# Capacitance and surface field of a conformal, non-circular gate-all-around cell

## Problem

An etched memory hole was striated. A deposition has since left its wall smooth and convex, with four shallow lobes in cross-section. I now coat this wall conformally with oxide and fill the remaining core with the channel. The gate surrounds the oxide.

I describe the wall by its support function $H(\theta)$, the distance from the hole axis to the tangent line whose outward normal points along $\theta$:

$$H(\theta)=R_h+b\cos 4\theta .$$

**Data**

- mean wall radius $R_h$ = 50 nm, lobe amplitude $b$ = 0.6 nm
- oxide thickness $t$ = 10 nm, measured along the normal
- gate potential relative to the channel $V$ = 8 V
- gate length along the hole axis $L$ = 30 nm
- relative permittivity of the oxide $\varepsilon_r$ = 4, an assumed model parameter

I treat gate and channel as equipotentials, the oxide as uniform and free of charge, and the cell as uniform along its axis, so that the problem is two-dimensional.

**Wanted**

1. the capacitance per unit length $C'$ to first order in curvature, with strict bounds on it;
2. the field magnitude $E$ at the channel surface, at the lobes and midway between them, to first order in curvature;
3. the channel charge per cell, and the part of it that comes from curvature.

## Solution

### Coordinates that follow the oxide

Let $s$ be arc length along the channel surface, $n$ the distance outward from it, $P$ the channel perimeter and $\kappa(s)>0$ the channel curvature. Because the channel is convex, its outward normals do not cross, and $(s,n)$ with $0\le n\le t$ labels each oxide point once. A strip of length $ds$ at the channel has length $(1+\kappa n)\,ds$ at distance $n$.

A convex closed curve turns through one full angle, so

$$\oint \kappa\,ds = 2\pi .$$

This is the one fact about shape that the first correction to the capacitance will need.

### The local field

I write the potential as $V\phi$ and set $n=tx$. Laplace's equation becomes

$$\mathcal L\phi\equiv\partial_x\big[(1+\kappa t x)\,\partial_x\phi\big]+t^2\,\partial_s\!\left[\frac{\partial_s\phi}{1+\kappa t x}\right]=0,$$

with $\phi=0$ at $x=0$ and $\phi=1$ at $x=1$. If I drop the tangential term, the solution is that of a coaxial cylinder with the local radius $1/\kappa$:

$$\phi_c=\frac{\ln(1+\kappa t x)}{\ln(1+\kappa t)}=x+\tfrac12\kappa t\,x(1-x)+O(t^2).$$

Now I need to know what the dropped term does. I hold the smooth channel curve fixed and let $t\to0$. The leading part $x$ does not depend on $s$, so the $s$-derivatives of $\phi_c$ are $O(t)$. With the prefactor $t^2$ this gives $|\mathcal L\phi_c|\le Kt^3$, where $K$ depends on the curve but not on $t$.

Let $w=\phi-\phi_c$, which vanishes on both electrodes, and compare it with $B=Kt^3x(1-x)$. Since

$$\mathcal L[x(1-x)]=-2+\kappa t(1-4x)\le-1\qquad\text{for }\kappa t\le1,$$

I have $\mathcal L(B\pm w)\le0$, with $B\pm w=0$ on both electrodes. The maximum principle then gives $|w|\le B$. Both sides vanish at $x=0$, so the slopes there obey $|\partial_xw|\le Kt^3$. The surface field is therefore

$$E=\frac Vt\left[\frac{\kappa t}{\ln(1+\kappa t)}+O(t^3)\right]=\frac Vt\left[1+\frac{\kappa t}{2}-\frac{(\kappa t)^2}{12}+O(t^3)\right].$$

The first correction to the field is local: it follows $\kappa(s)$ around the channel.

### The capacitance

The charge per unit length on the channel has magnitude $\varepsilon\oint E\,ds$, with $\varepsilon=\varepsilon_r\varepsilon_0$. Dividing by $V$ gives

$$C'=\frac{\varepsilon}{t}\oint\left(1+\frac{\kappa t}{2}\right)ds+O(t)=\varepsilon\left(\frac Pt+\pi\right)+O(t).$$

The curvature enters at this order through its integral $2\pi$ alone. So the correction $\varepsilon\pi$ is the same for every smooth convex channel, although the field correction differs from point to point.

The gate-side perimeter is $P_h=\oint(1+\kappa t)\,ds=P+2\pi t$. Hence I can also write

$$\varepsilon\left(\frac Pt+\pi\right)=\varepsilon\left(\frac{P_h}{t}-\pi\right)=\varepsilon\,\frac{P+P_h}{2t}.$$

The sign of the correction depends on which perimeter I use. With the mean of the two, the planar formula already contains it.

### Strict bounds at finite thickness

**Upper bound.** By Dirichlet's principle, any trial potential with the right boundary values has at least the energy $\tfrac12C'V^2$. I take $Vn/t$, whose gradient has magnitude $V/t$ throughout the oxide. The energy is then $\tfrac12\varepsilon(V/t)^2$ times the oxide area,

$$\oint\!\int_0^t(1+\kappa n)\,dn\,ds=Pt+\pi t^2,$$

and therefore

$$C'\le\varepsilon\left(\frac Pt+\pi\right).$$

The first-order formula is thus itself an upper bound.

**Lower bound.** By Thomson's principle, any divergence-free displacement field carrying total flux $Q'$ between the electrodes has at least the energy $Q'^2/(2C')$. I take a normal field $D_n=q(s)/(1+\kappa n)$ with $\oint q\,ds=Q'$. Its flux through each narrow normal tube is constant, so it is divergence-free. Its energy is

$$\frac1{2\varepsilon}\oint q^2\,\frac{\ln(1+\kappa t)}{\kappa}\,ds .$$

Choosing $q$ proportional to $\kappa/\ln(1+\kappa t)$ turns this into $Q'^2/(2\varepsilon G)$, and therefore

$$C'\ge\varepsilon G,\qquad G=\oint\frac{\kappa}{\ln(1+\kappa t)}\,ds .$$

### Geometry of this cell

For a support function $H$ the radius of curvature is $H+H''$, and the perimeter is the integral of that radius over $\theta$. Moving the curve inward by $t$ replaces $H$ by $H-t$. The channel therefore has

$$\rho(\theta)=\frac1\kappa=R-15b\cos4\theta,\qquad R=R_h-t,\qquad P=2\pi R .$$

With units:

- $R$ = 50 nm − 10 nm = 40 nm
- $15b$ = 9 nm
- $P$ = 251 nm

The radius of curvature runs from 31 nm at the lobes to 49 nm midway between them. It stays positive, so the channel is convex, and it exceeds $t$, so $\kappa t<1$ as the field derivation required.

### 1. Capacitance per unit length

The permittivity is $\varepsilon$ = 4 × 8.854 × 10⁻¹² F/m = 3.542 × 10⁻¹¹ F/m. The two dimensionless terms are $P/t$ = 25.13 and $\pi$ = 3.142, so

$C'$ ≈ (3.542 × 10⁻¹¹ F/m) × (25.13 + 3.142) = 1.0014 × 10⁻⁹ F/m.

The curvature term supplies 11.1 % of this value.

For the lower bound I use $ds=\rho\,d\theta$, which gives

$$G=\int_0^{2\pi}\frac{d\theta}{\ln(1+t/\rho(\theta))} .$$

Numerical integration yields $G$ = 28.155, and hence

9.9716 × 10⁻¹⁰ F/m ≤ $C'$ ≤ 1.0014 × 10⁻⁹ F/m.

The width of this interval is 0.42 % of the upper bound. A circular channel with the same perimeter and oxide has $2\pi\varepsilon/\ln(1+t/R)$ = 9.9725 × 10⁻¹⁰ F/m, which lies inside the same interval. The lobes therefore change $C'$ by less than the interval's width.

The oxide thickness $t$ is varied in the figure at a fixed wall shape, $R_h$ = 50 nm and $b$ = 0.6 nm, and both bounds on $C'/\varepsilon$ are drawn with the planar term $P/t$ subtracted. The upper bound stays at $\pi$, while the lower bound falls away from it as the oxide thickens. Towards thin oxide the two close on the first-order curvature term.

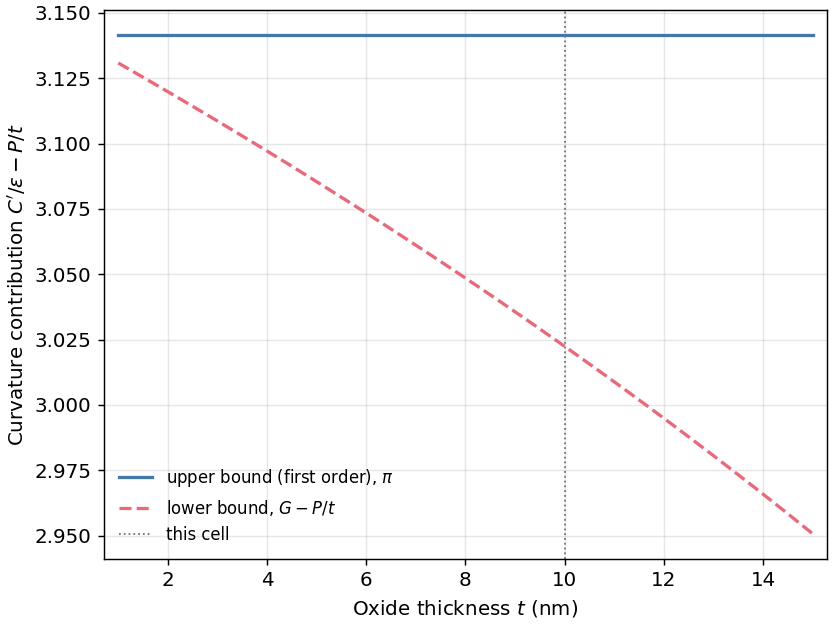

### 2. Field at the channel surface

The planar value is $V/t$ = 8 V / 10 nm = 0.800 V/nm. The first-order formula multiplies it by $1+\kappa t/2$:

| Position | $1/\kappa$ (nm) | $\kappa t$ | $E$ (V/nm) |
|---|---|---|---|
| Lobe | 31 | 0.323 | 0.929 |
| Midway between lobes | 49 | 0.204 | 0.882 |

The first-order field at a lobe exceeds the one midway between lobes by 5.38 %. So the lobes show up in the local field at first order, while the capacitance at that order depends on the perimeter alone.

### 3. Channel charge per cell

The gate is positive, so the channel charge is negative. Its magnitude in elementary charges is

$$N=\frac{C'LV}{e}.$$

With the first-order capacitance,

$N$ = (1.001 × 10⁻⁹ F/m) × (3.00 × 10⁻⁸ m) × (8 V) / (1.602 × 10⁻¹⁹ C) = 1500.

The curvature part is $\pi\varepsilon LV/e$ = 167. At the same $\varepsilon$, $L$ and $V$, this part has the same value for every smooth convex channel, whatever its perimeter and oxide thickness.

## Result

$$E=\frac Vt\left(1+\frac{\kappa t}{2}+O(t^2)\right),\qquad C'=\varepsilon\left(\frac Pt+\pi+O(t)\right).$$

For this model cell, $C'$ lies between 9.9716 × 10⁻¹⁰ F/m and 1.0014 × 10⁻⁹ F/m. To first order the surface field is 0.929 V/nm at the lobes and 0.882 V/nm midway between them, and the channel holds 1500 elementary charges per cell.